# Stability and ill-posedness of dual-phase-lag heat equations

A dual-phase-lag law lets the heat flux and the temperature gradient answer each other with two different delays. This guide derives three results for such a law.

- Expanded to second order in the flux lag and first order in the gradient lag, the law damps every spatial mode exactly when the gradient lag is at least half the flux lag.
- When that condition fails and the gradient lag is positive, short waves grow, but their growth rates share a common cap.
- The unexpanded law, with the flux lag larger than the gradient lag, has growth rates without any cap, and its initial-value problem is ill-posed.

Pause at each **Predict** line and write down your answer before reading on.

## 1. Premises and conventions

Consider a rigid, homogeneous solid with heat flow along $x$ and no heat sources. Let $\theta(x,t)$ be the deviation from a uniform background temperature $T_0$, and $q(x,t)$ the heat flux. The volumetric heat capacity $C$ and the conductivity $\kappa$ are positive constants, and $\alpha=\kappa/C$. Energy conservation reads

$$C\,\partial_t\theta=-\partial_x q .$$

The dual-phase-lag law, with constant lags $\tau_q>0$ and $\tau_T\ge 0$, is

$$q(x,t+\tau_q)=-\kappa\,\partial_x\theta(x,t+\tau_T).$$

The solid is unbounded in $x$, and the equations are taken to hold at every wavenumber. We study modes proportional to $e^{ikx+st}$ with real $k\neq0$. The real part of $s$ is the growth rate: positive means growth, negative means decay. The abbreviation

$$a=\alpha k^2>0$$

carries all dependence on the wavenumber.

## 2. The expanded law gives a cubic

Expand the flux to second order in $\tau_q$ and the gradient to first order in $\tau_T$, and take the result as a model in its own right:

$$q+\tau_q\,\partial_t q+\frac{\tau_q^2}{2}\,\partial_t^2q=-\kappa\left(\partial_x\theta+\tau_T\,\partial_t\partial_x\theta\right).$$

**Predict:** each time derivative becomes a factor $s$. What degree will the equation for $s$ have?

With amplitudes $\hat q$ and $\hat\theta$, the two premises become

$$\left(1+\tau_q s+\tfrac12\tau_q^2s^2\right)\hat q=-i\kappa k(1+\tau_T s)\hat\theta,\qquad Cs\,\hat\theta=-ik\,\hat q .$$

Multiply the second relation by the bracket of the first, insert the first, and divide by $C\hat\theta$. The degree is three:

$$P(s)=\frac{\tau_q^2}{2}s^3+\tau_q s^2+(1+a\tau_T)s+a=0 .$$

## 3. Where can the real roots lie?

Group the terms as

$$P(s)=s\,Q(s)+a(1+\tau_T s),\qquad Q(s)=1+\tau_q s+\tfrac12\tau_q^2s^2=\tfrac12\left[1+(1+\tau_q s)^2\right].$$

For real $s$ the last form shows $Q(s)>0$.

**Predict:** can $P$ have a real root that is positive or zero?

No. For $s\ge0$ the second term is positive and the first is not negative. A real root therefore has $s<0$, which makes $sQ(s)$ negative, so $1+\tau_T s$ must be positive to cancel it. Hence, for $\tau_T>0$,

$$-\frac1{\tau_T}<s<0\quad\text{for every real root.}$$

For $\tau_T=0$ the statement is simply $s<0$. Growth can thus come only from a complex pair.

## 4. The stability threshold

A real cubic has at least one real root. If all three are real, they are negative and the mode decays; a repeated root brings in powers of $t$, which the decaying exponential overcomes. Otherwise the roots are $r$ and $\sigma\pm i\omega$ with $\omega>0$. The coefficients of $s^3$ and $s^2$ fix the sum of the roots:

$$r+2\sigma=-\frac{2}{\tau_q}\quad\Longrightarrow\quad \sigma=-\frac1{\tau_q}-\frac r2 .$$

**Predict:** at which value of $r$ does the pair change from decay to growth?

The change occurs at $r=-2/\tau_q$, so we evaluate $P$ there. Since $Q(-2/\tau_q)=1-2+2=1$,

$$P\!\left(-\frac2{\tau_q}\right)=-\frac2{\tau_q}+a\left(1-\frac{2\tau_T}{\tau_q}\right).$$

The sign of this number decides the matter.

- **Positive.** Because $P\to-\infty$ as $s\to-\infty$, a real root lies below $-2/\tau_q$. If the other two roots were real, they would be negative, and the sum would fall below $-2/\tau_q$, a contradiction. So they form a complex pair with $\sigma>0$: the mode grows.
- **Negative.** Because $P(0)=a>0$, a real root lies between $-2/\tau_q$ and $0$. If there is a complex pair, this root is $r$, and $\sigma<0$. If all roots are real, they are negative. Either way the mode decays.
- **Zero.** Then $-2/\tau_q$ is a root and the other two add to zero. They cannot both be negative, so they are not real. They are $\pm i\omega$: the mode neither grows nor decays.

Multiplying by $\tau_q$ turns the growth condition into

$$a\,(\tau_q-2\tau_T)>2 .$$

**Predict:** for which lags can no wavenumber satisfy this?

If $\tau_T\ge\tau_q/2$, the left side is never positive, and all modes with $k\ne0$ decay. If $\tau_T<\tau_q/2$, growth sets in above

$$a_c=\frac{2}{\tau_q-2\tau_T},\qquad k_c=\sqrt{\frac{a_c}{\alpha}} .$$

Therefore

$$\boxed{\text{the cubic model damps all }k\neq0\iff \tau_T\ge\frac{\tau_q}{2}.}$$

At the threshold itself, the real part of $P(i\omega)=0$ gives $a_c-\tau_q\omega^2=0$, so the neutral mode oscillates at $\omega=\sqrt{a_c/\tau_q}$.

## 5. How fast can the unstable modes grow?

**Predict:** with $0<\tau_T<\tau_q/2$, does the growth rate rise without limit as $k\to\infty$?

Section 3 already holds the answer. Since $r>-1/\tau_T$,

$$\sigma=-\frac1{\tau_q}-\frac r2<\sigma_{\rm cap}=\frac1{2\tau_T}-\frac1{\tau_q}.$$

The cap is approached for short waves. From $P(r)=0$,

$$1+\tau_T r=-\frac{r\,Q(r)}{a}.$$

The root $r$ stays in a bounded interval, so the right side vanishes as $a\to\infty$. Then $r\to-1/\tau_T$ and $\sigma\to\sigma_{\rm cap}$. This model is unstable, but its growth rates are bounded.

The case $\tau_T=0$ differs. Now $P(r)=0$ reads $a=-rQ(r)$. Letting $a\to\infty$ forces $r\to-\infty$, and $\sigma=-1/\tau_q-r/2$ grows without bound.

## 6. The unexpanded law

Return to the original delays. Evaluate energy conservation at time $t+\tau_q$, insert the flux law, and shift the time origin by $\tau_T$:

$$\partial_t\theta(x,t+\Delta)=\alpha\,\partial_x^2\theta(x,t),\qquad \Delta=\tau_q-\tau_T .$$

From here on, $\Delta>0$. The initial data are then a whole history of $\theta$ for $-\Delta\le t\le0$. A mode obeys

$$s=-a\,e^{-s\Delta}.$$

Scale with $z=s\Delta=x_*+iy$ and $A=a\Delta$. The equation becomes

$$z\,e^{z}=-A .$$

**Predict:** the unknown is complex. How can one real parameter describe a whole branch of roots?

Separate real and imaginary parts:

$$x_*=-Ae^{-x_*}\cos y,\qquad y=Ae^{-x_*}\sin y .$$

For $0<y<\pi$, dividing the first by the second gives $x_*$, and the second then gives $A$:

$$x_*(y)=-y\cot y,\qquad A(y)=\frac{y}{\sin y}\,e^{-y\cot y}.$$

So $y$ labels the branch. Its derivatives are

$$\frac{dx_*}{dy}=\frac{y-\sin y\cos y}{\sin^2y},\qquad \frac{d\ln A}{dy}=\frac{\sin y-y\cos y}{y\sin y}+\frac{dx_*}{dy}.$$

Both are positive on $0<y<\pi$. For the first, $\sin y\cos y=\tfrac12\sin 2y<y$. For the second, $\sin y-y\cos y$ starts at zero and has derivative $y\sin y>0$. Thus $x_*$ and $A$ rise together along the branch.

**Predict:** where does $x_*$ cross zero, and what happens as $y\to\pi$?

At $y=\pi/2$ we find $x_*=0$ and $A=\pi/2$. As $y\to\pi$, $-\cot y\to+\infty$, so both $x_*$ and $A$ tend to infinity. Every $A>\pi/2$ therefore has a growing root, and

$$\boxed{\operatorname{Re}s=\frac{x_*}{\Delta}\to\infty\quad\text{as }k\to\infty,\qquad \tau_q>\tau_T.}$$

Two checks complete the picture.

**No growth below the threshold.** Suppose $A<\pi/2$ and $x_*\ge0$. Taking moduli in $ze^z=-A$ gives $|z|e^{x_*}=A$, hence $|y|<\pi/2$ and $\cos y>0$. The real-part equation then makes $x_*$ negative, a contradiction.

**No faster root above it.** Suppose $A>\pi/2$. Roots come in conjugate pairs, so take $y\ge0$. A root with $y=0$ has $x_*<0$. Any other root outside our branch needs $\sin y>0$ and hence $y>2\pi$. If its real part were at least that of our root, both its modulus and its exponential factor would be at least as large, with the modulus strictly larger. The product $|z|e^{x_*}$ would then exceed $A$. So our branch gives the largest growth rate.

## 7. From unbounded growth to ill-posedness

A problem is well-posed in Hadamard's sense if a solution exists, is unique and depends continuously on the data. We test the last requirement, measuring data and solution by their largest absolute value.

**Predict:** can you choose histories that shrink to zero while the solution at a fixed later time $t_*>0$ diverges?

Write $\sigma=x_*/\Delta$ and $\omega=y/\Delta$ for the fastest root at wavenumber $k$. Use temperature units in which amplitudes are pure numbers, and take

$$\theta_k(x,t)=e^{-\sigma t_*/2}\cos(kx)\,e^{\sigma t}\cos[\omega(t-t_*)].$$

This is a real solution, since it is built from the mode and its conjugate. When $\sigma>0$, its history for $t\le0$ never exceeds $e^{-\sigma t_*/2}$, which tends to zero as $k\to\infty$. At $t=t_*$ its largest value is $e^{+\sigma t_*/2}$, which tends to infinity. The zero history has the zero solution, so continuous dependence fails: the problem is **ill-posed**.

Would it help to demand that the first $m$ spatial derivatives of the history also be small? We need the growth more precisely. For $x_*\ge1$, the relation $|z|e^{x_*}=A$ with $|z|\ge1$ gives $x_*\le\ln A$. With $y<\pi$ this yields $|z|<\pi+\ln A$, and so

$$e^{x_*}=\frac{A}{|z|}>\frac{A}{\pi+\ln A}.$$

Over a time $t_*$ the mode is amplified by $e^{x_*t_*/\Delta}$. Measure lengths in units of $\sqrt{\alpha\Delta}$. Each spatial derivative then multiplies the size of the history by $k\sqrt{\alpha\Delta}=\sqrt A$. For $x_*\ge1$, which implies $A>1$, the ratio of solution to data is therefore at least

$$\frac{A^{\,t_*/\Delta-m/2}}{(\pi+\ln A)^{t_*/\Delta}} ,$$

which diverges as $A\to\infty$ whenever $t_*>m\Delta/2$. A fixed number of derivatives does not restore continuous dependence at all later times.

## 8. What the expansion hides

**Predict:** choose lags with $\tau_q/2\le\tau_T<\tau_q$. What do the two models say?

The cubic model damps every mode, while the unexpanded law has unbounded growth rates. Stability of the expanded equation therefore does not carry over to the law from which it was obtained.

Keeping first order in both lags removes the cubic term:

$$\tau_q s^2+(1+a\tau_T)s+a=0 .$$

The sum of its roots is negative and their product is positive, so both real parts are negative for all lags considered here. For $\tau_T<\tau_q/2$, where the cubic model has growing modes, the order of expansion alone changes the verdict.

## 9. Numerical illustration: a semiconductor film at low temperature

Take a model semiconductor film at $T_0=$ 15 K with insulated faces and a temperature that varies only along the film. The model parameters are assumed: diffusivity $\alpha=$ 0.1 m²/s, flux lag $\tau_q=$ 10 ns and gradient lag $\tau_T=$ 0.5 ns. The gradient lag is thus much the shorter one, and $\Delta=$ 9.50 ns.

**Predict:** is the cubic model stable at all wavelengths?

It is not, because $\tau_T<\tau_q/2$. With $\lambda=2\pi/k$, the thresholds are as follows.

- Cubic model: $a_c=$ 0.222 ns⁻¹, so waves shorter than 1.33 × 10⁵ nm grow.
- Unexpanded law: $a=\pi/(2\Delta)=$ 0.165 ns⁻¹, so waves shorter than 1.55 × 10⁵ nm grow.

The cap on growth in the cubic model is $\sigma_{\rm cap}=$ 0.900 ns⁻¹.

For each wavelength below, the cubic's growth rate follows from its real root $r$, and that of the unexpanded law from solving $A(y)=a\Delta$ for $y$. The last column takes a mode of the unexpanded law whose envelope is 0.001 K at $t=0$ and gives the time at which the envelope equals $T_0$.

| $\lambda$ (nm) | Cubic: $\sigma$ (ns⁻¹) | Unexpanded: $\sigma$ (ns⁻¹) | Time to reach $T_0$ (ns) |
|---:|---:|---:|---:|
| 100000 | 0.0192 | 0.0664 | 145 |
| 10000 | 0.318 | 0.454 | 21.2 |
| 1000 | 0.827 | 0.880 | 10.9 |
| 100 | 0.899 | 1.32 | 7.26 |

**Predict:** which column would keep rising without limit if the table were continued to shorter waves?

The cubic column stays below 0.900 ns⁻¹ by Section 5. The unexpanded column has already passed that value in the last row, and by Section 6 it has no bound. The time in the last column correspondingly tends to zero as $\lambda\to0$: in this model, a ripple of 0.001 K can reach the size of the background temperature within any chosen time, provided its wavelength is short enough.

Toward shorter waves, the growth rate of the cubic model levels off below its cap, while that of the unexpanded law crosses this value and keeps rising. The curves show $\sigma$ against the wavelength $\lambda$ on a logarithmic scale, with $\alpha=$ 0.1 m²/s, $\tau_q=$ 10 ns and $\tau_T=$ 0.5 ns held fixed; the horizontal line marks $\sigma_{\rm cap}$.

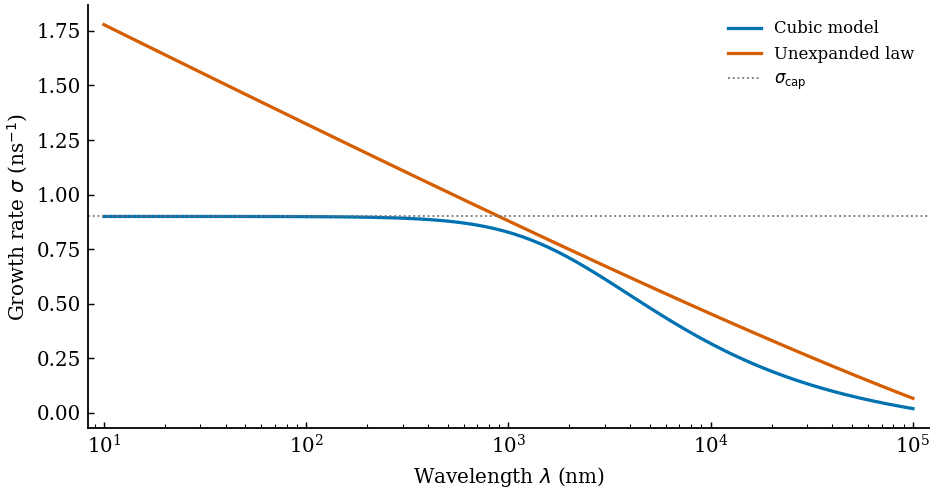

